# Logarithmic limit of row and column deletion

A cross-point array has $n$ rows (word lines) and $n$ columns (bit lines), with one cell at each crossing. Repair by line deletion disconnects some rows and some columns so that all the cells at the crossings of the remaining lines work. We derive how large the remaining square can be when each cell is faulty with probability $p$. The method is to count the fault-free squares. The mean of that count gives an upper bound on the side, its mean square gives a lower bound, and the two bounds meet at leading order in $2\ln n/\ln[1/(1-p)]$.

## 1. Premises and notation

1. **Independent faults.** Each of the $n^2$ cells is faulty with the same probability $p$, where $0<p<1$, independently of all other cells. We take $n\ge 2$.
2. **Faults belong to cells.** A faulty cell does not disturb any other cell. The lines and the circuits that select them work.
3. **Repair deletes whole lines.** A repair keeps a set of rows and a set of columns, and succeeds if every cell at a crossing of a kept row with a kept column works. Single cells are not replaced, and no error-correcting code is used.
4. **The choice of lines is free.** The complete fault map is known, any set of lines may be kept, and the kept lines need not be adjacent. No limit is placed on the effort spent in finding the best choice.
5. **The fault probability is fixed.** In every limit $n\to\infty$, $p$ stays constant.

Write $\ln$ for the natural logarithm, $e$ for its base, and $\lceil x\rceil$ for the smallest integer not below $x$. Probability is $\Pr$ and expectation is $\mathrm E$. A binomial coefficient $\binom{m}{r}$ is zero when $r>m$. Define

$$
q=1-p,\qquad b=\frac1q>1,\qquad L=\frac{\ln n}{\ln b}. \tag{1}
$$

Thus $q$ is the probability that a cell works, and $L$ is the logarithm of $n$ to base $b$, so that $n=b^{L}$.

Let $K_n$ be the side of the largest fault-free square that line deletion can produce, with $K_n=0$ if no cell works. It depends on the fault map and is therefore a random variable. For an integer $k$ with $1\le k\le n$, define the **repair yield**

$$
Y(n,k)=\Pr(K_n\ge k).
$$

This is the yield of a design that needs $k\times k$ working cells and provides $n-k$ spare rows and $n-k$ spare columns.

The statement to be proved is that $K_n/(2L)$ tends to 1 *in probability*. This means that, for each fixed tolerance, the probability that the ratio differs from 1 by more than that tolerance tends to zero as $n\to\infty$.

## 2. Counting the fault-free squares

Call a choice of $k$ rows together with $k$ columns a *candidate* of side $k$. The rows can be chosen in $\binom nk$ ways and so can the columns, which gives $\binom nk^2$ candidates.

For a candidate $A$, let $I_A$ equal 1 if all its $k^2$ cells work and 0 otherwise. The number of fault-free candidates is

$$
X_k=\sum_A I_A .
$$

If $X_k\ge1$, then $K_n\ge k$ by definition. Conversely, if $K_n\ge k$, deleting further rows and columns from the largest fault-free square leaves a fault-free square of side $k$. The two events are the same, and

$$
Y(n,k)=\Pr(X_k\ge 1). \tag{2}
$$

By independence, a given candidate is fault-free with probability $q^{k^2}$. The expectation of a sum is the sum of the expectations whether or not the terms are independent, so the mean number of fault-free candidates is

$$
\mu_k=\mathrm E[X_k]=\binom nk^2 q^{k^2}. \tag{3}
$$

The first factor counts the ways to repair the array. The second is the yield of any one of those ways.

## 3. Upper bound: the side stays below $2L$

The count $X_k$ is a non-negative integer, so

$$
\mu_k=\sum_{m\ge1}m\Pr(X_k=m)\ \ge\ \sum_{m\ge1}\Pr(X_k=m)=\Pr(X_k\ge1).
$$

This is Markov's inequality, and with (2) it gives

$$
Y(n,k)\le\mu_k. \tag{4}
$$

To bound $\mu_k$, note that the numerator of $\binom nk=n(n-1)\cdots(n-k+1)/k!$ has $k$ factors, none larger than $n$. Hence $\binom nk\le n^k/k!$. Substituting this in (3), and using $n=b^L$ and $q=b^{-1}$, we obtain

$$
\mu_k\le\frac{n^{2k}\,b^{-k^2}}{(k!)^2}=\frac{b^{\,k(2L-k)}}{(k!)^2}. \tag{5}
$$

The exponent shows where the factor 2 comes from. The choice of rows contributes $kL$, the choice of columns contributes another $kL$, and the demand that $k^2$ cells work contributes $-k^2$. The sum changes sign at $k=2L$.

Now take $k_+=\lceil 2L\rceil$. The exponent in (5) is then zero or negative, so the numerator is at most 1. Since $K_n$ is an integer, the events $K_n\ge2L$ and $K_n\ge k_+$ coincide, and

$$
\Pr(K_n\ge 2L)\le\frac{1}{(k_+!)^2}. \tag{6}
$$

If $k_+>n$, the left side is zero and (6) holds as well. At fixed $p$, both $L$ and $k_+$ grow without bound as $n\to\infty$, so the right side tends to zero.

The count included every candidate. Inequality (6) therefore limits every procedure for choosing the lines, however much searching it does.

## 4. Lower bound: large squares exist

A large mean does not by itself show that $X_k\ge1$ is likely. A count that equals $M^2$ with probability $1/M$ and zero otherwise has mean $M$, yet it is zero with a probability that tends to 1 as $M$ grows. To exclude such behaviour we bound the mean square of $X_k$.

### From the mean square to the yield

Let $J$ equal 1 when $X_k\ge1$ and 0 otherwise. Then $X_k=X_kJ$, and $\mathrm E[J^2]=Y(n,k)$. The Cauchy–Schwarz inequality holds for random variables of finite mean square, a condition met here because both are bounded. It gives

$$
\mu_k^2=\big(\mathrm E[X_kJ]\big)^2\le \mathrm E[X_k^2]\;Y(n,k).
$$

Dividing by $\mathrm E[X_k^2]$,

$$
Y(n,k)\ge\frac1{S_k},\qquad S_k=\frac{\mathrm E[X_k^2]}{\mu_k^2}. \tag{7}
$$

It is therefore enough to show that $S_k$ is close to 1.

### Pairs of overlapping candidates

Squaring the sum that defines $X_k$ gives a sum over ordered pairs of candidates, including the pairs with $A=B$:

$$
\mathrm E[X_k^2]=\sum_A\sum_B \mathrm E[I_AI_B].
$$

Suppose that $A$ and $B$ have $i$ rows and $j$ columns in common. A cell belongs to both when its row and its column are both shared, so they have $ij$ cells in common. Together they cover $2k^2-ij$ distinct cells, and by independence

$$
\mathrm E[I_AI_B]=q^{2k^2-ij}=q^{2k^2}\,b^{\,ij}.
$$

Next count the pairs with this overlap. Fix $A$. The rows of $B$ consist of $i$ rows chosen from the $k$ rows of $A$ and $k-i$ rows chosen from the other $n-k$. The fraction of all row sets that are of this kind is

$$
h_i=\frac{\binom ki\binom{n-k}{k-i}}{\binom nk},\qquad i=0,1,\dots,k. \tag{8}
$$

Each row set has one value of $i$, so the $h_i$ add up to 1. They are the hypergeometric probabilities for the overlap of a uniformly chosen set of $k$ rows with a fixed one.

The same count applies to the columns, which are chosen separately from the rows. For each of the $\binom nk^2$ candidates $A$ there are thus $\binom nk^2h_ih_j$ candidates $B$ with overlap $(i,j)$, and

$$
\mathrm E[X_k^2]=\binom nk^4q^{2k^2}\sum_{i=0}^k\sum_{j=0}^k h_i\,h_j\,b^{\,ij}.
$$

By (3), the factor in front of the sums is $\mu_k^2$. Hence

$$
S_k=\sum_{i=0}^k\sum_{j=0}^k h_i\,h_j\,b^{\,ij}. \tag{9}
$$

Pairs with no cell in common have $ij=0$ and carry the factor 1. Pairs with common cells carry a factor above 1, and they make up the whole excess of $S_k$ over 1.

### Separating rows from columns

The product $ij$ couples the two sums in (9). Since $(i-j)^2\ge0$, we have $ij\le(i^2+j^2)/2$, and since $b>1$,

$$
b^{\,ij}\le b^{\,i^2/2}\,b^{\,j^2/2}.
$$

All the $h_i$ are non-negative, so this may be inserted term by term. The double sum then factors into two equal single sums:

$$
S_k\le T_k^2,\qquad T_k=\sum_{i=0}^k h_i\,b^{\,i^2/2}. \tag{10}
$$

Combining (4), (7) and (10) brackets the repair yield for every $n$ and $k$:

$$
\frac1{T_k^2}\le Y(n,k)\le\min(1,\mu_k). \tag{11}
$$

### A closed bound on the single sum

To take the limit we bound $h_i$ by a simpler expression. If a uniformly chosen set of $k$ rows shares $i$ rows with $A$, it contains one of the $\binom ki$ subsets of size $i$ of the rows of $A$. The probability that it contains a specified subset of size $i$ is

$$
\frac{\binom{n-i}{k-i}}{\binom nk}=\prod_{m=0}^{i-1}\frac{k-m}{n-m}\le\left(\frac kn\right)^{i}.
$$

The last step uses $(k-m)/(n-m)\le k/n$, which follows from $k\le n$ on multiplying out. For $i=0$ the product is empty and equals 1. The probability of a union of events is at most the sum of their probabilities, so

$$
h_i\le\binom ki\left(\frac kn\right)^{i}.
$$

In addition, $i\le k$ implies $b^{\,i^2/2}\le(b^{\,k/2})^{i}$. With these two bounds, the binomial theorem sums the series:

$$
T_k\le\sum_{i=0}^k\binom ki\left(\frac{k\,b^{\,k/2}}{n}\right)^{i}=\left(1+\frac{k\,b^{\,k/2}}{n}\right)^{k}.
$$

The inequality $1+x\le e^x$, valid for real $x$, turns this into $T_k\le\exp(k^2b^{\,k/2}/n)$. Inserting it in (11), and then using $e^{-x}\ge1-x$, gives

$$
Y(n,k)\ge\exp\!\left(-\frac{2k^2b^{\,k/2}}{n}\right)\ge1-\frac{2k^2b^{\,k/2}}{n}. \tag{12}
$$

The ratio $b^{\,k/2}/n$ equals $b^{\,(k-2L)/2}$. Its exponent changes sign at $k=2L$, the same point as the exponent in (5).

## 5. The logarithmic limit

Fix a tolerance $\varepsilon$ with $0<\varepsilon<1$, and set

$$
k_-=\lceil 2(1-\varepsilon)L\rceil .
$$

Because $L/n\to0$, we have $k_-\le n$ for all sufficiently large $n$, and (12) then applies. Rounding up adds less than 1, so

$$
k_-<2L+1,\qquad b^{\,k_-/2}<b^{\,(1-\varepsilon)L+1/2}=\sqrt b\;n^{1-\varepsilon}.
$$

The integer $K_n$ is below $2(1-\varepsilon)L$ with probability $1-Y(n,k_-)$. By (12),

$$
\Pr\big(K_n<2(1-\varepsilon)L\big)\le 2\sqrt b\,(2L+1)^2\,n^{-\varepsilon}. \tag{13}
$$

At fixed $p$, the factor $(2L+1)^2$ is a polynomial in $\ln n$. Any positive power of $n$ outgrows such a polynomial, so the right side of (13) tends to zero.

Subtracting the two failure probabilities (6) and (13) from 1 gives

$$
\Pr\big(2(1-\varepsilon)L\le K_n<2L\big)\ \ge\ 1-\frac{2\sqrt b\,(2L+1)^2}{n^{\varepsilon}}-\frac1{(k_+!)^2}.
$$

The right side tends to 1 for every $\varepsilon$ in the stated range, so $K_n/(2L)\to1$ in probability. Restoring the definitions (1), we have the result under premises 1 to 5:

$$
\boxed{\,K_n\sim\frac{2\ln n}{\ln\dfrac{1}{1-p}}\quad\text{in probability as } n\to\infty\,} \tag{14}
$$

Here $\sim$ means that the ratio of the two sides tends to 1.

## 6. Consequences for line sparing

### The salvaged fraction vanishes

The best square uses the fraction $K_n^2/n^2$ of the fabricated cells. By (6), this fraction is below $(2L/n)^2$ with a probability that tends to 1, and $(2L/n)^2\to0$. The fraction of cells that work tends to $q$, by the law of large numbers for independent, identically distributed variables of finite mean. The best square therefore leaves out a share of the working cells that tends to 1.

Allowing rectangles does not change this conclusion. A fault-free rectangle with sides $r\le s$ contains a fault-free square of side $r$, so $r\le K_n$. Since also $s\le n$, it has at most $nK_n$ cells. The largest fraction $\phi_n$ of the array that line deletion can salvage in any shape thus obeys

$$
\phi_n\le\frac{K_n}{n}. \tag{15}
$$

To average over fault maps, bound $K_n/n$ by $2L/n$ when $K_n<2L$ and by 1 otherwise. With (6),

$$
\mathrm E[\phi_n]\le\frac{2L}{n}+\frac1{(k_+!)^2}\longrightarrow0 .
$$

### A fixed percentage of spares fails

Suppose a design keeps a fixed share $\rho$ of its lines, with $0<\rho\le1$, so that it needs $k=\lceil\rho n\rceil$. For sufficiently large $n$ we have $\rho n\ge2L$. The repair yield is then at most $1/(k_+!)^2$ by (6), and it tends to zero whatever the value of $\rho$.

### The required array grows exponentially

The series for $e^k$ has positive terms, one of which is $k^k/k!$. Hence $k!\ge(k/e)^k$, and (4) and (5) give

$$
Y(n,k)\le\left(\frac{e\,n}{k\,b^{\,k/2}}\right)^{2k}. \tag{16}
$$

Let the design need a working square of side $k$ with a yield of at least $Y_0$, where $0<Y_0<1$. The right side of (16) must then be at least $Y_0$. Solving for $n$ gives the necessary condition

$$
n\ge\frac ke\,b^{\,k/2}\,Y_0^{1/(2k)}. \tag{17}
$$

Setting the exponential in (12) at or above $Y_0$ gives a sufficient condition, for $n\ge k$:

$$
n\ge\frac{2k^2\,b^{\,k/2}}{\ln(1/Y_0)}. \tag{18}
$$

Both conditions contain $b^{\,k/2}$. Up to factors that grow as powers of $k$, the number of physical lines needed is exponential in the number of working lines delivered.

### A tighter ceiling at finite size

The function $x\,b^{\,x/2}$ increases steadily from zero to infinity for $x\ge0$. There is thus a single positive $x_*$ with

$$
x_*\,b^{\,x_*/2}=e\,n. \tag{19}
$$

For an integer $k$ with $x_*<k\le n$, we have $k\,b^{\,k/2}\ge x_*\,b^{\,k/2}=e\,n\,b^{\,(k-x_*)/2}$. Inserting this in (16) gives

$$
Y(n,k)\le b^{-k(k-x_*)},
$$

so the yield falls at least exponentially with the distance above $x_*$. Taking the logarithm of (19) and dividing by $\ln n$ relates this ceiling to the leading term:

$$
\frac{x_*}{2L}=1-\frac{\ln(x_*/e)}{\ln n}. \tag{20}
$$

When $n>b^{\,e/2}$, equation (19) gives $x_*>e$, and (20) then gives $x_*<2L$. The relative gap is less than $\ln(2L/e)/\ln n$. It tends to zero as $n\to\infty$, in agreement with (14).

## 7. Numerical illustration: a molecular-switch cross-point array

Take a model memory with one molecular switch at each crossing of a word line and a bit line. Each switch is faulty with probability $p$ = 0.1. The array has an assumed side of $n$ = 100000 lines, giving 1.0 × 10¹⁰ cells, and is taken to obey premises 1 to 4. The results belong to this model. The switch enters through $p$ alone, so they also hold for a model array of memory-oxide cells with the same premises, $n$ and $p$.

From (1), $b$ = 1.111 and $\ln b$ = 0.1054. The leading term in (14) is $2L$ = 218.5. Solving (19) gives the tighter ceiling $x_*$ = 143.3, which is 65.6 percent of the leading term.

The table evaluates the mean count (3) and the yield bounds (11) for four sides near $x_*$, with $T_k$ summed from (8) and (10). The entries are rounded.

| Side $k$ | Mean count $\mu_k$ | Lower bound on yield | Upper bound on yield |
|---|---|---|---|
| 141 | 4.50 × 10¹³ | 0.974 | 1 |
| 142 | 2.50 × 10⁶ | 0.952 | 1 |
| 143 | 0.111 | 4.82 × 10⁻⁴ | 0.111 |
| 144 | 3.93 × 10⁻⁹ | 2.62 × 10⁻¹¹ | 3.93 × 10⁻⁹ |

The mean count drops through 1 between the second and third rows. Subtracting the upper bound in the fourth row from the lower bound in the second shows that the largest fault-free square has side 142 or 143 with a probability of at least 0.952. Both sides lie below $2L$, as the finite-size ceiling requires.

On average 90 percent of the switches work. Yet, except with a probability of at most 3.93 × 10⁻⁹, the best square holds no more than 20449 cells, a fraction 2.04 × 10⁻⁶ of the array. With the same exception, (15) limits a fault-free rectangle of any shape to 0.143 percent of the array.

Finally, ask for twice the larger of the two sides, $k$ = 286, at a target yield of $Y_0$ = 0.9. By (18), 5.43 × 10¹² lines in each direction are sufficient. By (17), at least 3.68 × 10⁸ lines in each direction are necessary, which is 3700 times the side of the original array.

The plot below shows, against $n$ on a logarithmic axis and at fixed $p$ = 0.1, the leading term $2L$, the ceiling $x_*$, and the side at which (18) holds with equality for $Y_0$ = 0.9. Every integer side on or below the lowest curve is obtained with a yield of at least $Y_0$, while above $x_*$ the yield falls at least exponentially. A tenfold increase in $n$ adds only 43.7 lines to $2L$ and fewer to the other two curves, whose ratios to $2L$ approach 1 slowly.

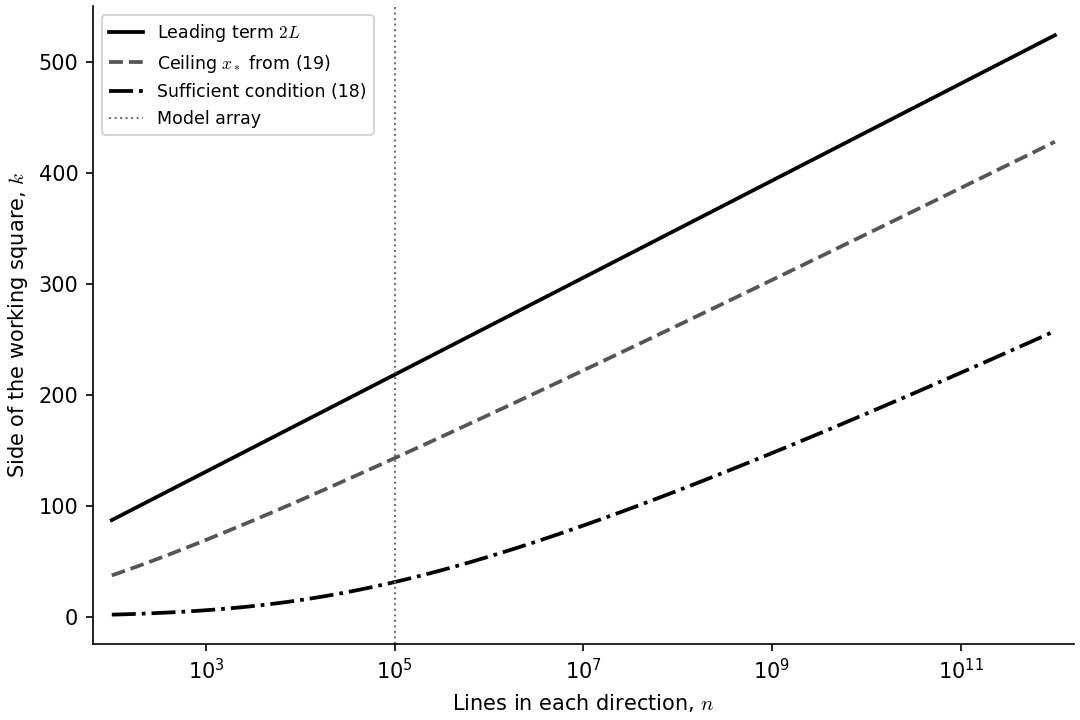

